**Finite skin depth and the radial field law under a flat inductor**

**Premises**
- Axisymmetric one-turn inductor, inner edge a, outer edge b; slit ignored. Its face is a perfect conductor.
- Gap g(r) ≪ r with small slope; the radial field H(r) is uniform across the gap height.
- Quasi-static fields ∝ exp(iωt), peak amplitudes. Permeability μ₀ in gap and melt.
- I is the current on the gap side of the inductor.

**Ideal law**
- Perfectly screening melt: no normal B at either face, so all radial flux stays in the gap.
- Flux conservation: r g H₀ = C.
- Ampère's law at the inductor face: surface current density = H₀, so I = ∫ₐᵇ H₀ dr = C J, with J = ∫ₐᵇ dr/(r g).
- Result: H₀ = I/(r g J). For uniform g, H₀ = I/[r ln(b/a)], and H₀² ∝ 1/r².

**Where the assumption enters**
Perfect screening enters in the flux balance. A melt of finite conductivity σ carries part of the radial flux in its skin.

**Dropping it**
- Take the melt deep compared with δ = √(2/(ωμ₀σ)), and δ ≪ r.
- At depth z, d²H/dz² = iωμ₀σH, so H(z) = H exp[−(1+i)z/δ].
- Skin flux per unit width: μ₀H ∫₀^∞ exp[−(1+i)z/δ] dz = μ₀Hζ, with ζ = (1−i)δ/2.
- New balance: r(g+ζ)H = C′. The gap is replaced by g+ζ:

H = I/[r(g+ζ)J′], J′ = ∫ₐᵇ dr/[r(g+ζ)].

**First correction (δ ≪ g)**
- 1/(g+ζ) ≈ 1/g − ζ/g², so J′ ≈ J(1 − ζM), with M = (1/J) ∫ₐᵇ dr/(r g²).
- H/H₀ ≈ 1 − ζ(1/g − M).
- Re ζ = δ/2, hence

|H/H₀|² ≈ 1 − δ(1/g − M).

- Surface heating |H|²/(2σδ) and mean magnetic pressure μ₀|H|²/4 both change by this factor.
- M is a weighted mean of 1/g: the field weakens where 1/g > M and strengthens where 1/g < M.
- Uniform gap: g+ζ cancels from H. The 1/r² law survives for any δ within the premises.

**Size over a 30 mm pedestal**
Model with assumed values: molten top under the whole inductor, a = 5 mm, b = 14 mm, gap g = kr with k = 0.2, frequency 2.8 MHz, σ = 1.2 × 10⁶ S/m.

- Gap: 1 mm at a, 2.80 mm at b. Skin depth: δ = 0.275 mm.
- For g = kr: J = (1/a − 1/b)/k and M = ½(1/g_a + 1/g_b), where g_a = ka, g_b = kb.
- Edge corrections to heating and pressure are equal and opposite: ∓(δ/2)(1/g_a − 1/g_b).
- The correction vanishes at r = 2ab/(a+b) = 7.37 mm.

Without expansion in δ, J′ = (1/ζ) ln{b(g_a+ζ)/[a(g_b+ζ)]}. Change of |H|² relative to H₀²:

| Edge | First order | Unexpanded |
|---|---|---|
| inner | −8.83 % | −8.31 % |
| outer | +8.83 % | +9.10 % |

The inner-to-outer heating ratio falls from (b/a)⁴ = 61.5 to 51.7. In this model, finite skin depth flattens the heating profile.

The unexpanded change of |H|² is compared with the first-order correction from the inner to the outer edge, for g = kr with k = 0.2, frequency 2.8 MHz and σ = 1.2 × 10⁶ S/m. Both curves rise from a weakened field at the inner edge to a strengthened one at the outer edge, and cross the ideal law almost together near r = 7.37 mm. They separate most at the inner edge, where the gap is narrowest.

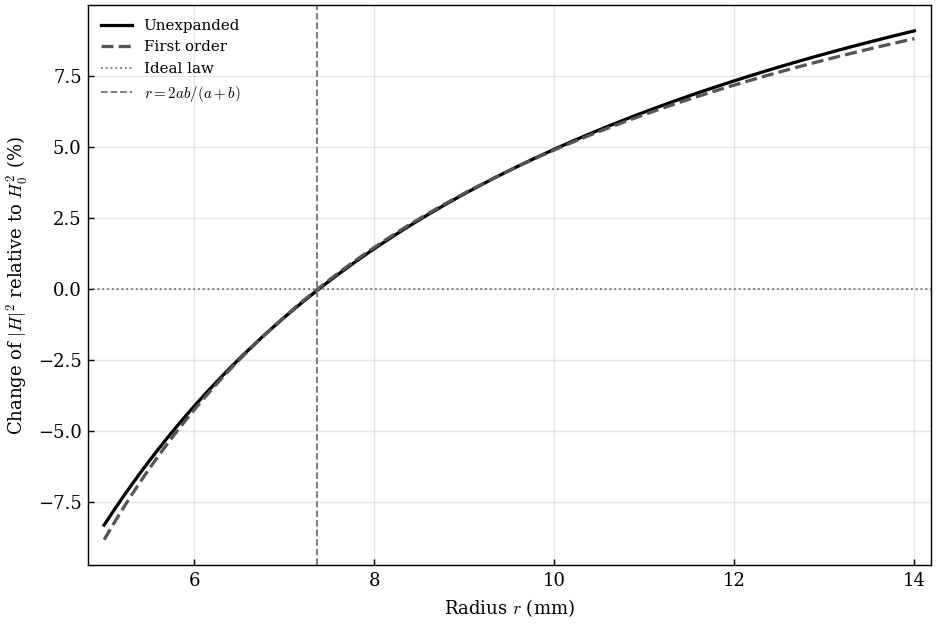

